## Currents that no scalar potential can produce

### Setting and statement

Consider electrons of mass $m$ governed by

$$\hat H(t)=\hat T+\hat W+\int v(\mathbf r,t)\,\hat n(\mathbf r)\,d^3r ,$$

where $\hat T$ is the kinetic energy, $\hat W$ a pair interaction that depends on positions alone, and $v$ the scalar potential, measured as an energy. The reference system is the uniform gas, taken as a model of a doped semiconductor: one isotropic parabolic band of effective mass $m$, with the donors smeared into a neutralizing background. The density and particle-current operators are

$$\hat n(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i),\qquad \hat{\mathbf j}(\mathbf r)=\frac1{2m}\sum_i\{\hat{\mathbf p}_i,\delta(\mathbf r-\mathbf r_i)\},$$

and their expectation values obey the continuity equation

$$\partial_t n+\nabla\cdot\mathbf j=0. \tag{1}$$

Fix the state at $t=0$ and call its density $n_0$. A field $\mathbf j(\mathbf r,t)$ is *$v$-representable* if it is the current that evolves from this state under some scalar potential of the admitted class.

Expand fields in plane waves $e^{i\mathbf q\cdot\mathbf r}$. For $\mathbf q\ne0$ the longitudinal part $\mathbf j_L$ is the projection on $\mathbf q$. The remainder, including any $\mathbf q=0$ component, is the transverse part $\mathbf j_T$, so that "transverse" and "divergence-free" mean the same. Equation (1) gives

$$\mathbf j_{L,\mathbf q}=\frac{i\mathbf q}{q^2}\,\partial_t n_{\mathbf q} \tag{2}$$

and places no condition on $\mathbf j_T$.

**Result.** *Let the electrons occupy a periodic cell, with $n_0>0$ and a state whose time derivatives exist at $t=0$. Admit smooth periodic potentials that equal their Taylor series in time. If $\mathbf j$ is $v$-representable and $\mathbf g$ is a divergence-free field that does not vanish identically, then $\mathbf j+\mathbf g$ is not $v$-representable.*

Under these premises at most one of the currents with a given divergence is representable, and an arbitrarily small $\mathbf g$ destroys representability. In this sense a generic current is not $v$-representable. The statement includes fields that vanish at $t=0$ and so are compatible with the initial state, such as the shear flow

$$\mathbf g=g_0\,(t/\tau)^2\sin(qx)\,\mathbf e_y \tag{3}$$

with constants $g_0$ and $\tau$. The first derivation proves the result as stated. The second proves its linear-response counterpart for the infinite uniform gas and potentials that are superpositions of plane waves.

### First derivation: expansion in time

Place the electrons in a periodic cell, with initial state $\Psi_0$ and $n_0(\mathbf r)>0$. Admit smooth periodic potentials that equal their Taylor series about $t=0$ on the time interval considered, and suppose that the time derivatives of the state exist at $t=0$.

Let $v$ produce $\Psi$ and $\mathbf j$, and suppose that $v'$ produces $\Psi'$ and $\mathbf j'=\mathbf j+\mathbf g$. Write

$$v'-v=\sum_{l\ge0}w_l(\mathbf r)\,\frac{t^l}{l!}.$$

If every $w_l$ is constant in space, the potentials differ by a function $c(t)$. The states then differ by an overall phase, and $\mathbf g=0$. A nonzero $\mathbf g$ therefore requires a lowest index $k$ for which $w_k$ is not constant. The constants of lower order can be removed by a change of phase, leaving

$$\hat H'-\hat H=\frac{t^k}{k!}\,\hat U+O(t^{k+1}),\qquad \hat U=\sum_i w_k(\mathbf r_i).$$

The difference $\delta\Psi=\Psi'-\Psi$ starts from zero and satisfies

$$i\hbar\,\partial_t\delta\Psi=\hat H'\,\delta\Psi+(\hat H'-\hat H)\Psi .$$

Matching powers of $t$ gives

$$\delta\Psi=-\frac i\hbar\,\frac{t^{k+1}}{(k+1)!}\,\hat U\Psi_0+O(t^{k+2}).$$

The leading change of the current comes from the terms linear in $\delta\Psi$ and its conjugate, which combine into a commutator. From $[w_k,\hat{\mathbf p}]=i\hbar\nabla w_k$ we have $[\hat U,\hat{\mathbf j}]=(i\hbar/m)\,\hat n\,\nabla w_k$, and hence

$$\partial_t^{k+1}(\mathbf j'-\mathbf j)\Big|_{t=0}=\frac i\hbar\langle\Psi_0|[\hat U,\hat{\mathbf j}]|\Psi_0\rangle=-\frac{n_0}{m}\nabla w_k. \tag{4}$$

Since $\nabla\cdot\mathbf g=0$ at all times, the divergence of (4) vanishes: $\nabla\cdot(n_0\nabla w_k)=0$. Multiply by $w_k$ and integrate over the cell. Periodicity removes the surface term, so

$$0=\int w_k\,\nabla\cdot(n_0\nabla w_k)\,d^3r=-\int n_0\,|\nabla w_k|^2\,d^3r. \tag{5}$$

Because $n_0>0$, this forces $\nabla w_k=0$, contrary to the choice of $k$. No admissible $v'$ exists, which proves the result.

By (1), two currents that start from the same state have the same divergence if and only if they have the same density. The argument therefore contains the Runge–Gross theorem: the density fixes the potential up to $c(t)$, and with it one current. For the uniform gas in a stationary state without current, $v=0$ produces $\mathbf j=0$. The shear flow (3), with $q$ fitting the cell, is then not representable for any $g_0\neq0$.

### Second derivation: symmetry of the linear response

Take the infinite uniform gas in a state that is stationary under $\hat T+\hat W$. Let both the state and the interaction be invariant under translations and rotations. The unperturbed current then vanishes. Switch on, at $t=0$, a potential $v=\epsilon v_1+O(\epsilon^2)$ that is a superposition of plane waves, and write $\mathbf j=\epsilon\,\mathbf j_1+O(\epsilon^2)$.

The Kubo formula gives

$$\mathbf j_1(\mathbf r,t)=\int_0^t dt'\int d^3r'\,\mathbf K(\mathbf r-\mathbf r',t-t')\,v_1(\mathbf r',t'),$$

$$\mathbf K(\mathbf r-\mathbf r',t-t')=-\frac i\hbar\big\langle[\hat{\mathbf j}(\mathbf r,t),\hat n(\mathbf r',t')]\big\rangle ,$$

with operators in the Heisenberg picture of the unperturbed gas. The kernel depends on differences of its arguments because the state is homogeneous and stationary. With $\mathbf K(\mathbf q,t)=\int e^{-i\mathbf q\cdot\mathbf r}\,\mathbf K(\mathbf r,t)\,d^3r$, the wave vectors decouple:

$$\mathbf j_{1,\mathbf q}(t)=\int_0^t\mathbf K(\mathbf q,t-t')\,v_{1,\mathbf q}(t')\,dt'. \tag{6}$$

The density is a scalar and the current a vector. Invariance of the gas under a rotation $\mathsf D$ therefore implies

$$\mathbf K(\mathsf D\mathbf q,t)=\mathsf D\,\mathbf K(\mathbf q,t).$$

For $\mathbf q\ne0$ choose the rotation by $\pi$ about $\mathbf e=\mathbf q/q$. It leaves $\mathbf q$ fixed and maps $\mathbf K$ to $2\mathbf e(\mathbf e\cdot\mathbf K)-\mathbf K$. Equating this to $\mathbf K$ gives

$$\mathbf K=\mathbf e\,(\mathbf e\cdot\mathbf K). \tag{7}$$

At $\mathbf q=0$ the kernel is a vector unchanged by every rotation, so it vanishes. Inserting these facts in (6) yields

$$\mathbf j_{1,T}=0\quad\text{for every }v_1. \tag{8}$$

If $\mathbf j_1$ is a first-order response, then $\mathbf j_1+\mathbf g$ has the transverse part $\mathbf g\neq0$. By (8) it is the first-order response to no scalar potential. This proves the result in linear response.

The surviving component follows from (2). Let $\chi(\mathbf q,t)$ be the density response kernel, defined like $\mathbf K$ with $\hat n$ in place of $\hat{\mathbf j}$. It vanishes at $t=0$ because densities commute at equal times, so

$$\mathbf K(\mathbf q,t)=\frac{i\mathbf q}{q^2}\,\partial_t\chi(\mathbf q,t).$$

### What each route assumes

**The expansion in time** assumes a common initial state and interaction, potentials equal to their Taylor series in time, a state differentiable to the order used, and $n_0>0$. It also needs the surface term in (5) to vanish. It therefore covers finite systems in which the flux of $n_0w_k\nabla w_k$ through a large sphere tends to zero. It uses neither symmetry nor stationarity nor weak potentials.

Its conclusion is that the density and the initial state fix $\mathbf j_T$, which need not be zero. The curl of (4) is $-\nabla n_0\times\nabla w_k/m$, so a scalar potential drives transverse current in a nonuniform system wherever these gradients are not parallel.

**The symmetry argument** assumes a stationary, homogeneous and isotropic gas, and a potential and current that can be expanded in the amplitude $\epsilon$. Its conclusion holds at first order. The expansion in plane waves excludes the unbounded potential of a uniform electric field. No Taylor series in time is needed: the integral (6) has merely to exist. Within this range the argument gives the stronger statement that the transverse current vanishes.

### Consequence for the Kohn–Sham current

Suppose that a noninteracting system with potential $v_s$ reproduces $n(\mathbf r,t)$. By (2), its current $\mathbf j_s$ satisfies

$$\mathbf j_{s,L}=\mathbf j_L .$$

The first derivation, applied with $\hat W=0$, shows that the density and the Kohn–Sham initial state determine $v_s$ up to $c(t)$. No freedom remains to adjust $\mathbf j_{s,T}$. In the uniform gas, with a Kohn–Sham state of the same symmetry, (8) holds for both systems, and $\mathbf j_s=\mathbf j$ at first order.

For a finite system whose density and currents decay faster than any power of $r$, integration by parts and (1) give

$$\int\mathbf j\,d^3r=-\int\mathbf r\,(\nabla\cdot\mathbf j)\,d^3r=\frac{d}{dt}\int\mathbf r\,n\,d^3r=\int\mathbf j_s\,d^3r. \tag{9}$$

The total currents agree, but the local currents can differ. To show this, take a model quantum dot with two electrons in the singlet ground state of

$$v=\frac m2\sum_{a=x,y,z}\omega_a^2r_a^2,\qquad \hat W=-\frac{m\kappa}{4}|\mathbf r_1-\mathbf r_2|^2,\qquad 0<\kappa<\omega_a^2,$$

and add $m\lambda xy$ to $v$ from $t=0$ on. The coordinates $(X_\pm,Y_\pm,Z_\pm)=(\mathbf r_1\pm\mathbf r_2)/\sqrt2$ separate the unperturbed problem into oscillators of frequencies $\omega_a^+=\omega_a$ and $\omega_a^-=\sqrt{\omega_a^2-\kappa}$. The perturbation becomes $m\lambda(X_+Y_++X_-Y_-)$, and each term excites one level, of frequency $\Omega_\pm=\omega_x^\pm+\omega_y^\pm$. To first order in $\lambda$, with ground-state energy $E_0$,

$$\Psi=\Psi_0\,e^{-iE_0t/\hbar}\Big[1+\frac{m\lambda}{\hbar}\sum_\pm X_\pm Y_\pm\,\frac{e^{-i\Omega_\pm t}-1}{\Omega_\pm}\Big].$$

Its position-dependent phase is $\theta=-(m\lambda/\hbar)\sum_\pm S_\pm X_\pm Y_\pm$, where $S_\pm=\sin(\Omega_\pm t)/\Omega_\pm$.

The velocity $\mathbf u=\mathbf j/n$ is the average of $(\hbar/m)\nabla_1\theta$ over $|\Psi_0|^2$ at fixed $\mathbf r_1=\mathbf r$. The $X_\pm$ are independent Gaussian variables of variances $\hbar/(2m\omega_x^\pm)$. At fixed $x_1=x$, the means of $X_+/\sqrt2$ and $X_-/\sqrt2$ are thus $\alpha_xx$ and $(1-\alpha_x)x$, with $\alpha_a=\omega_a^-/(\omega_a^++\omega_a^-)$. The same holds for $y$, so

$$\mathbf u=-\lambda\,(S_y\,y,\;S_x\,x,\;0),\qquad S_a=\alpha_aS_++(1-\alpha_a)S_- .$$

The Kohn–Sham system, started in its ground state, has one doubly occupied orbital, whose velocity $\mathbf u_s$ is a gradient. Let $\sigma_a^2$ be the variances of the Gaussian density $n_0$. The condition $\nabla\cdot(n_0\mathbf u_s)=\nabla\cdot(n_0\mathbf u)$ is met by

$$\mathbf u_s=-\lambda S_s\,(y,\;x,\;0),\qquad S_s=\frac{\sigma_x^2S_x+\sigma_y^2S_y}{\sigma_x^2+\sigma_y^2},$$

and the argument of (5) makes this gradient unique. Subtraction gives

$$\mathbf j-\mathbf j_s=\lambda n_0\,\frac{(\alpha_x-\alpha_y)(S_+-S_-)}{\sigma_x^2+\sigma_y^2}\,\big(\sigma_x^2\,y,\;-\sigma_y^2\,x,\;0\big). \tag{10}$$

Since $\alpha_a$ increases with $\omega_a$ and $\Omega_+>\Omega_-$, this field is not identically zero when $\omega_x\ne\omega_y$. For assumed model energies $\hbar\omega_x$, $\hbar\omega_y$ and $\hbar\sqrt\kappa$ of 2 meV, 4 meV and 1.5 meV, the weights $\alpha_x$ and $\alpha_y$ are 0.398 and 0.481, and $\hbar\Omega_+$ and $\hbar\Omega_-$ are 6 meV and 5.03 meV.

The difference (10) circulates along the ellipses of constant $n_0$. It is divergence-free, as (2) requires, and it is odd in $\mathbf r$, so its integral vanishes in agreement with (9).

The difference between the two currents vanishes at $\omega_y=\omega_x$, and on either side of this point its bound grows with the interaction strength. The curves show this bound, $B=|\alpha_x-\alpha_y|\,(1/\Omega_++1/\Omega_-)$, which the factor $(\alpha_x-\alpha_y)(S_+-S_-)$ in (10) never exceeds in magnitude. It is plotted against $\hbar\omega_y$ for three values of $\kappa$, with $\hbar\omega_x$ fixed at 2 meV.

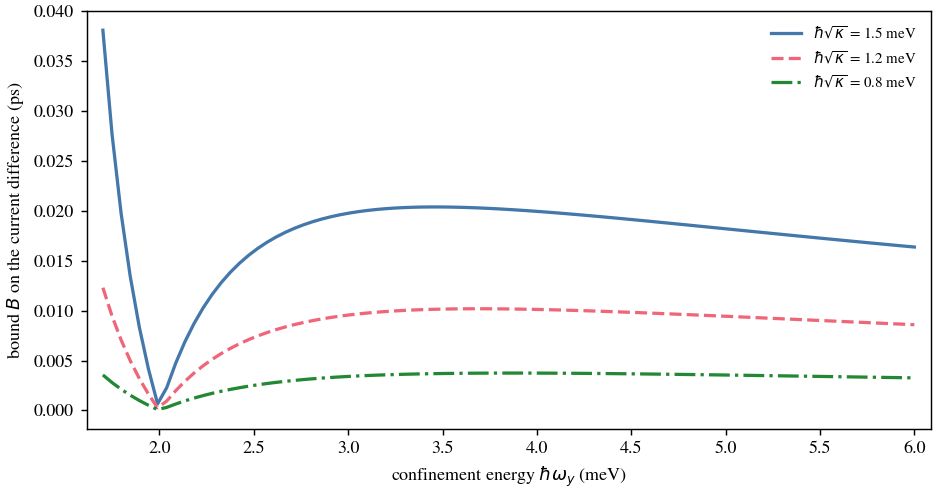

